\section*{Guided TE modes of a multilayer from its transfer matrix}

A slab waveguide built from several films guides light at those propagation constants for which a field that decays in the upper cladding joins, through all the films, to a field that decays in the lower cladding. With two-by-two matrices this requirement becomes one scalar equation. The derivation below starts from Maxwell's equations, establishes the equation for any number of layers, and then shows how to bracket its roots, how to recognise the fundamental mode, and how to obtain the confinement of light in a chosen film.

\section*{1. Premises and conventions}

The layers are stacked along $x$, are uniform along $y$ and $z$, and have parallel flat interfaces. The cover fills $x<0$, the stack fills $0<x<D$, and the substrate fills $x>D$. The stack has $m$ layers, numbered from the cover to the substrate. Layer $j$ has thickness $d_j$ and lies between $x_{j-1}$ and $x_j$, with $x_0=0$ and $x_m=D$.

All media are non-magnetic, linear and lossless. The relative permittivity tensor of each medium is diagonal in the axes $x,y,z$. The symbol $n$ denotes the positive square root of its $yy$ element, with values $n_c$ in the cover, $n_j$ in layer $j$ and $n_s$ in the substrate. There are no surface currents at the interfaces.

The time factor is $e^{-i\omega t}$, and the vacuum wavenumber is $k_0=\omega/c=2\pi/\lambda_0$. A TE mode travelling along $z$ has the electric field
\begin{equation}
\mathbf E(x,z)=\hat{\mathbf y}\,E(x)\,e^{i\beta z}.
\label{eq:field}
\end{equation}
The mode is bound if $E$ is not identically zero and decays to zero for $x\to-\infty$ and for $x\to+\infty$. A prime denotes $d/dx$. The effective index is $N=\beta/k_0$.

\section*{2. From Maxwell's equations to a scalar problem}

Faraday's law and Amp\`ere's law read
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0\boldsymbol\varepsilon\,\mathbf E .
\label{eq:maxwell}
\end{equation}
Taking the curl of the first equation and inserting the second gives $\nabla\times\nabla\times\mathbf E=k_0^2\boldsymbol\varepsilon\mathbf E$. The field (\ref{eq:field}) does not depend on $y$, so its divergence vanishes and the double curl equals $-\nabla^2\mathbf E$. Both sides then point along $y$, and the $yy$ element of the permittivity is the one that enters:
\begin{equation}
E''+\left(k_0^2n^2-\beta^2\right)E=0 .
\label{eq:wave}
\end{equation}

The conditions at an interface follow from the tangential fields. The component $E_y$ is tangential, so $E$ is continuous. The $z$ component of Faraday's law gives
\begin{equation}
H_z=\frac{1}{i\omega\mu_0}\,E'(x)\,e^{i\beta z}.
\label{eq:hz}
\end{equation}
This component is tangential too and is continuous in the absence of surface currents. Since $\mu_0$ is the same in all media, $E'$ is continuous. The pair $(E,E')$ can therefore be handed from one layer to the next without any change at the interface.

\section*{3. The range of the propagation constant}

Multiply (\ref{eq:wave}) by $E^*$ and integrate over all $x$. Integration by parts is allowed across the interfaces because $E$ and $E'$ are continuous there, and the boundary terms vanish because the outer fields decay exponentially. The result is
\begin{equation}
\int_{-\infty}^{\infty}|E'|^2dx=\int_{-\infty}^{\infty}\left(k_0^2n^2-\beta^2\right)|E|^2dx .
\label{eq:energy}
\end{equation}
Solved for $\beta^2$, this equation contains real integrals alone, so $\beta^2$ is real.

In the cover, (\ref{eq:wave}) has constant coefficients. If $\beta^2<k_0^2n_c^2$, its solutions oscillate with constant amplitude; if $\beta^2=k_0^2n_c^2$, they are linear functions of $x$. Neither kind decays unless it is zero. A bound mode thus needs $\beta^2>k_0^2n_c^2$, and the same argument in the substrate gives $\beta^2>k_0^2n_s^2$. We choose $\beta>0$ and define the positive decay constants
\begin{equation}
\gamma_c=\sqrt{\beta^2-k_0^2n_c^2},\qquad
\gamma_s=\sqrt{\beta^2-k_0^2n_s^2}.
\label{eq:gammas}
\end{equation}

The left side of (\ref{eq:energy}) is positive, since a decaying non-zero field cannot be constant. The bracket on the right must therefore be positive somewhere. It is negative in both claddings, so it is positive in at least one layer. With $n_{\max}$ the largest layer index,
\begin{equation}
\max(n_c,n_s)<N<n_{\max}.
\label{eq:range}
\end{equation}
This is the interval in which roots have to be sought.

\section*{4. The matrix of one layer}

In layer $j$ define $\kappa_j^2=k_0^2n_j^2-\beta^2$. For $\kappa_j\neq0$, the solution of (\ref{eq:wave}) with prescribed values of $E$ and $E'$ at the entrance $x_{j-1}$ is
\begin{equation}
E(x)=E(x_{j-1})\cos\kappa_j(x-x_{j-1})
+\frac{E'(x_{j-1})}{\kappa_j}\sin\kappa_j(x-x_{j-1}).
\label{eq:layerfield}
\end{equation}
Setting $x=x_{j-1}$ in this expression and in its derivative confirms the two entrance values. Evaluating both at the exit $x_j$, with $\theta_j=\kappa_jd_j$, gives
\begin{equation}
\begin{pmatrix}E(x_j)\\E'(x_j)\end{pmatrix}
=M_j\begin{pmatrix}E(x_{j-1})\\E'(x_{j-1})\end{pmatrix},\quad
M_j=\begin{pmatrix}\cos\theta_j&\kappa_j^{-1}\sin\theta_j\\
-\kappa_j\sin\theta_j&\cos\theta_j\end{pmatrix}.
\label{eq:layer}
\end{equation}

Replacing $\kappa_j$ by $-\kappa_j$ changes no element of $M_j$, so the sign of the square root is immaterial. If $\beta>k_0n_j$, write $\kappa_j=i\alpha_j$ with $\alpha_j>0$. The elements remain real: the diagonal ones become $\cosh\alpha_jd_j$, the upper right one becomes $\alpha_j^{-1}\sinh\alpha_jd_j$, and the lower left one becomes $\alpha_j\sinh\alpha_jd_j$. For $\kappa_j\to0$ the matrix tends to the one with unit diagonal, upper right element $d_j$ and lower left element zero, which carries the linear solution. One formula thus serves oscillating and evanescent layers. Moreover, $\det M_j=\cos^2\theta_j+\sin^2\theta_j=1$.

\section*{5. The stack and the mode condition}

Because $(E,E')$ is continuous, the exit vector of one layer is the entrance vector of the next. Successive application of (\ref{eq:layer}) yields
\begin{equation}
\begin{pmatrix}E(D)\\E'(D)\end{pmatrix}
=M\begin{pmatrix}E(0)\\E'(0)\end{pmatrix},\qquad
M=M_m\cdots M_2M_1 .
\label{eq:stack}
\end{equation}
The first layer met by the field stands on the right of the product. The indices of $M_{11},M_{12},M_{21},M_{22}$ below denote row and column of the total matrix.

In the cover the decaying solution is $E=Ae^{\gamma_cx}$. If $A$ were zero, both $E(0)$ and $E'(0)$ would vanish, and (\ref{eq:stack}) and the continuation into the substrate would make the field zero everywhere. Hence $A\neq0$, and since the problem is linear we set $A=1$. The entrance vector is $(1,\gamma_c)$, and the exit values are
\begin{equation}
E(D)=M_{11}+\gamma_cM_{12},\qquad
E'(D)=M_{21}+\gamma_cM_{22}.
\label{eq:exit}
\end{equation}

In the substrate the decaying solution is $E=E(D)e^{-\gamma_s(x-D)}$, whose slope at the interface is $-\gamma_sE(D)$. Continuity of the slope requires $E'(D)+\gamma_sE(D)=0$. Inserting (\ref{eq:exit}) gives the mode condition
\begin{equation}
\boxed{\;\mathcal F(\beta)\equiv M_{21}+\gamma_cM_{22}+\gamma_sM_{11}+\gamma_s\gamma_cM_{12}=0\;}
\label{eq:condition}
\end{equation}

The condition is also sufficient. If (\ref{eq:condition}) holds with positive $\gamma_c$ and $\gamma_s$, then the cover exponential, the field carried through the layers and the substrate exponential together satisfy (\ref{eq:wave}), are continuous with their slopes, and decay on both sides. That field is a bound mode.

The dimensions provide a check. $M_{11}$ and $M_{22}$ are pure numbers, $M_{12}$ is a length and $M_{21}$ an inverse length, so all four terms of (\ref{eq:condition}) are inverse lengths.

\section*{6. One and two layers}

For one layer of thickness $d$, with $\theta=\kappa d$, the condition reads
\begin{equation}
(\gamma_c+\gamma_s)\cos\theta-\left(\kappa-\frac{\gamma_c\gamma_s}{\kappa}\right)\sin\theta=0 .
\label{eq:single}
\end{equation}
Where $\cos\theta\neq0$ and $\kappa^2\neq\gamma_c\gamma_s$, this is the slab equation $\tan\kappa d=\kappa(\gamma_c+\gamma_s)/(\kappa^2-\gamma_c\gamma_s)$.

For two layers the product $M_2M_1$ has the elements
\begin{equation}
\begin{aligned}
M_{11}&=\cos\theta_1\cos\theta_2-\frac{\kappa_1}{\kappa_2}\sin\theta_1\sin\theta_2,\\
M_{12}&=\frac{\sin\theta_1\cos\theta_2}{\kappa_1}+\frac{\cos\theta_1\sin\theta_2}{\kappa_2},\\
M_{21}&=-\kappa_1\sin\theta_1\cos\theta_2-\kappa_2\cos\theta_1\sin\theta_2,\\
M_{22}&=\cos\theta_1\cos\theta_2-\frac{\kappa_2}{\kappa_1}\sin\theta_1\sin\theta_2 .
\end{aligned}
\label{eq:two}
\end{equation}
When both $\kappa_1$ and $\kappa_2$ are real and positive, a second form is useful. Define angles between $0$ and $\pi/2$ by $\tan\phi_1=\gamma_c/\kappa_1$ and $\tan\phi_2=\gamma_s/\kappa_2$. The field that decays into the cover is proportional to $\cos(\kappa_1x-\phi_1)$ in layer 1. The field that decays into the substrate is proportional to $\cos[\kappa_2(D-x)-\phi_2]$ in layer 2. Substituting $\gamma_c=\kappa_1\tan\phi_1$ and $\gamma_s=\kappa_2\tan\phi_2$ in (\ref{eq:condition}) and collecting terms with the addition theorems gives
\begin{equation}
\begin{aligned}
\mathcal F=-\frac{1}{\cos\phi_1\cos\phi_2}\big[&\kappa_1\sin(\theta_1-\phi_1)\cos(\theta_2-\phi_2)\\
&+\kappa_2\cos(\theta_1-\phi_1)\sin(\theta_2-\phi_2)\big].
\end{aligned}
\label{eq:phase}
\end{equation}
If neither cosine in the bracket vanishes, a mode obeys
\begin{equation}
\kappa_1\tan(\theta_1-\phi_1)=\kappa_2\tan(\phi_2-\theta_2),
\label{eq:match}
\end{equation}
which states that the two fields have the same logarithmic slope at the inner interface.

\section*{7. Which root is the fundamental mode?}

Call the mode with the largest $\beta$ the fundamental mode. It can be recognised by its field. Write $\Lambda=\beta^2$ and follow the real field that starts from $(1,\gamma_c)$ at $x=0$.

At $\Lambda=k_0^2n_{\max}^2$, equation (\ref{eq:wave}) gives $E''\geq0$ wherever $E\geq0$ in the stack. Since $E$ starts at one with positive slope, it keeps growing, and $\mathcal F=E'(D)+\gamma_sE(D)$ is positive. Now lower $\Lambda$ until $E$ first acquires a zero in the stack, if it does so at all. This zero cannot lie at $x=0$, where $E=1$. It cannot lie inside the stack either: there a non-negative field would touch zero with zero slope, and a solution with $E=E'=0$ at one point vanishes everywhere. The zero therefore enters at $x=D$, with $E'(D)<0$, so that $\mathcal F<0$. By continuity, $\mathcal F$ has already passed through a root. If any bound mode exists, the one with the largest $\beta$ thus has no zero.

No second mode shares this property. For modes $E_a$ and $E_b$ with different $\Lambda_a$ and $\Lambda_b$, equation (\ref{eq:wave}) gives
\begin{equation}
\left(E_aE_b'-E_bE_a'\right)'=(\Lambda_b-\Lambda_a)E_aE_b .
\label{eq:orth}
\end{equation}
Integrated over all $x$, the left side vanishes, so $\int E_aE_b\,dx=0$. Two fields without zeros would have a product of one sign and a non-zero integral. A root whose field has no zero therefore belongs to the fundamental mode.

\section*{8. Slope of the condition and confinement}

The derivative of $\mathcal F$ at a root contains the normalisation of the mode. Let $E_\Lambda=\partial E/\partial\Lambda$ at fixed $x$. Differentiating $E''=(\Lambda-k_0^2n^2)E$ with respect to $\Lambda$ and combining the result with the original equation gives
\begin{equation}
\left(EE_\Lambda'-E'E_\Lambda\right)'=E^2 .
\label{eq:wronski}
\end{equation}
At $x=0$ we have $E_\Lambda=0$ and $E_\Lambda'=d\gamma_c/d\Lambda=1/(2\gamma_c)$. At $x=D$ a mode has $E'=-\gamma_sE$. Integration over the stack yields
\begin{equation}
E(D)\left[E_\Lambda'(D)+\gamma_sE_\Lambda(D)\right]
=\frac{1}{2\gamma_c}+\int_0^DE^2dx .
\label{eq:intstack}
\end{equation}
The full derivative of $\mathcal F$ also contains $E(D)\,d\gamma_s/d\Lambda=E(D)/(2\gamma_s)$. Adding this contribution, multiplied by $E(D)$, to both sides gives
\begin{equation}
E(D)\,\frac{\partial\mathcal F}{\partial\Lambda}
=\frac{1}{2\gamma_c}+\int_0^DE^2dx+\frac{E(D)^2}{2\gamma_s}
=\int_{-\infty}^{\infty}E^2dx .
\label{eq:norm}
\end{equation}
The outer terms are the integrals of $E^2$ over the two claddings. The right side is positive, so the derivative at a root is not zero. Every root is simple, and $\mathcal F$ changes sign there.

The same method gives the response to a change of $n_j^2$ in one layer. At fixed $\Lambda$, the derivative of the field with respect to $n_j^2$ obeys (\ref{eq:wronski}) with $-k_0^2E^2$ on the right inside layer $j$ and zero elsewhere. The entrance vector and $\gamma_s$ do not depend on $n_j$. Hence
\begin{equation}
E(D)\,\frac{\partial\mathcal F}{\partial(n_j^2)}=-k_0^2\int_{x_{j-1}}^{x_j}E^2dx .
\label{eq:indexslope}
\end{equation}
Along a root, $\mathcal F$ stays zero, so $d\Lambda/d(n_j^2)$ is minus the ratio of (\ref{eq:indexslope}) to (\ref{eq:norm}). With $\Lambda=k_0^2N^2$ this becomes
\begin{equation}
\frac{dN}{dn_j}=\frac{n_j}{N}\,\Gamma_j,\qquad
\Gamma_j=\frac{\int_{x_{j-1}}^{x_j}E^2dx}{\int_{-\infty}^{\infty}E^2dx},
\label{eq:sensitivity}
\end{equation}
at fixed wavelength, thicknesses and other indices. The confinement $\Gamma_j$ converts an index change in a film into a change of the effective index.

For layer 1 the integral has a closed form. The quantity $E'^2+\kappa_1^2E^2$ is constant in the layer and equals $\gamma_c^2+\kappa_1^2$. Integrating it over the layer, with $\int E'^2dx=[EE']+\kappa_1^2\int E^2dx$, gives
\begin{equation}
\int_0^{d_1}E^2dx=\frac{(\gamma_c^2+\kappa_1^2)d_1-E(d_1)E'(d_1)+\gamma_c}{2\kappa_1^2}.
\label{eq:i1}
\end{equation}

\section*{9. Illustration: lithium niobate on silicon nitride in silica}

Consider a model stack at a vacuum wavelength of 1550 nm. Layer 1 represents lithium niobate, with thickness 300 nm and assumed index 2.2. Layer 2 represents silicon nitride, with thickness 200 nm and assumed index 2.0. Cover and substrate represent silica, with assumed index 1.45. The bond is an ideal interface without an intermediate film. The results belong to this model.

Dividing (\ref{eq:condition}) by $k_0$ makes it dimensionless. The claddings are equal, so $\gamma_c=\gamma_s=\gamma$. The quantities needed are
\begin{equation}
\frac{\kappa_j}{k_0}=\sqrt{n_j^2-N^2},\quad
\frac{\gamma}{k_0}=\sqrt{N^2-n_c^2},\quad
\theta_j=k_0d_j\sqrt{n_j^2-N^2}.
\label{eq:scaled}
\end{equation}
With the elements (\ref{eq:two}), $\mathcal F/k_0$ is negative at $N=1.7$ and positive at $N=1.99$. The root between them is
\begin{equation}
N=1.9248.
\label{eq:result}
\end{equation}

At this root $\kappa_1/k_0=1.065$, $\kappa_2/k_0=0.5431$ and $\gamma/k_0=1.266$. The phases are $\theta_1=1.296$ and $\theta_2=0.4403$, and the angles are $\phi_1=0.8712$ and $\phi_2=1.166$, all in radians. The two sides of (\ref{eq:match}), divided by $k_0$, are 0.4814 and 0.4814, so the logarithmic slopes agree.

Both $\theta_1-\phi_1$ and $\theta_2-\phi_2$ lie between $-\pi/2$ and $\pi/2$. The cosine fields of Section 6 then have no zero in either layer, and the exponentials have none in the claddings. By Section 7, the root (\ref{eq:result}) is the fundamental TE mode of the model stack.

The field falls by a factor $e$ in the silica over $1/\gamma=195$ nm. Equations (\ref{eq:norm}) and (\ref{eq:i1}) give the confinement in the lithium niobate layer, and (\ref{eq:sensitivity}) gives the response to its index:
\begin{equation}
\Gamma_1=0.601,\qquad \frac{dN}{dn_1}=0.687.
\label{eq:final}
\end{equation}

The lithium niobate thickness $d_1$ is varied in the plot of $\Gamma_1$ and $dN/dn_1$ for the fundamental mode, with the silicon nitride thickness held at 200 nm, the wavelength at 1550 nm and all indices at their values above. Both quantities rise with $d_1$, as a larger share of the mode's $E^2$ lies in the lithium niobate. The response stays above the confinement because $n_1/N>1$.

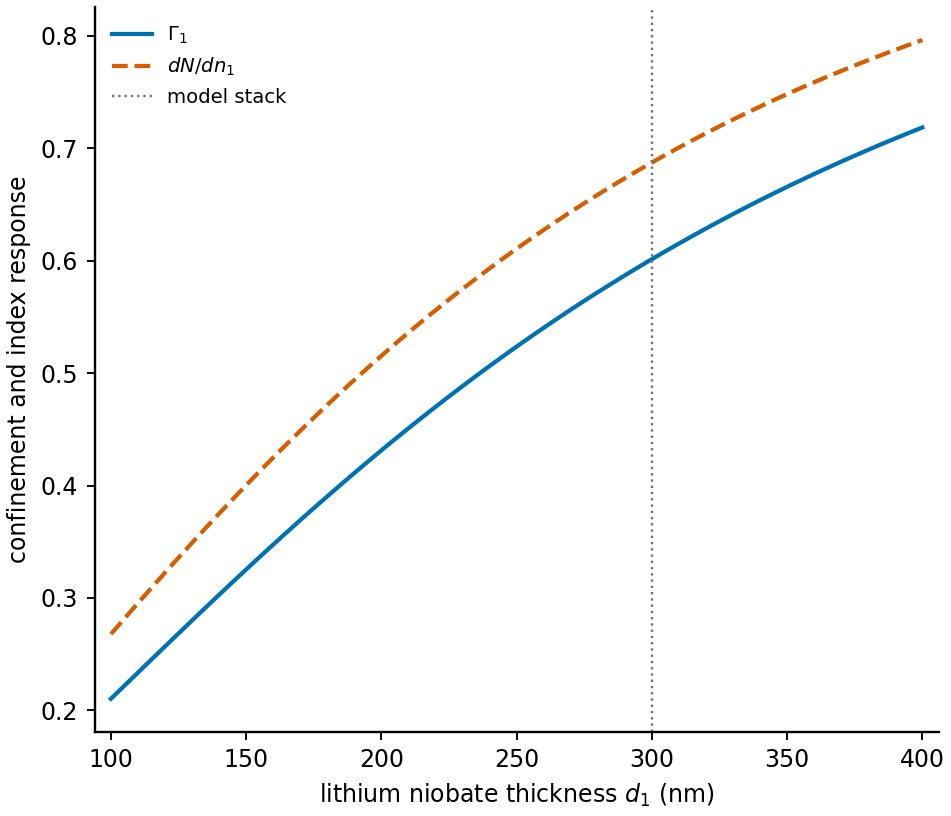

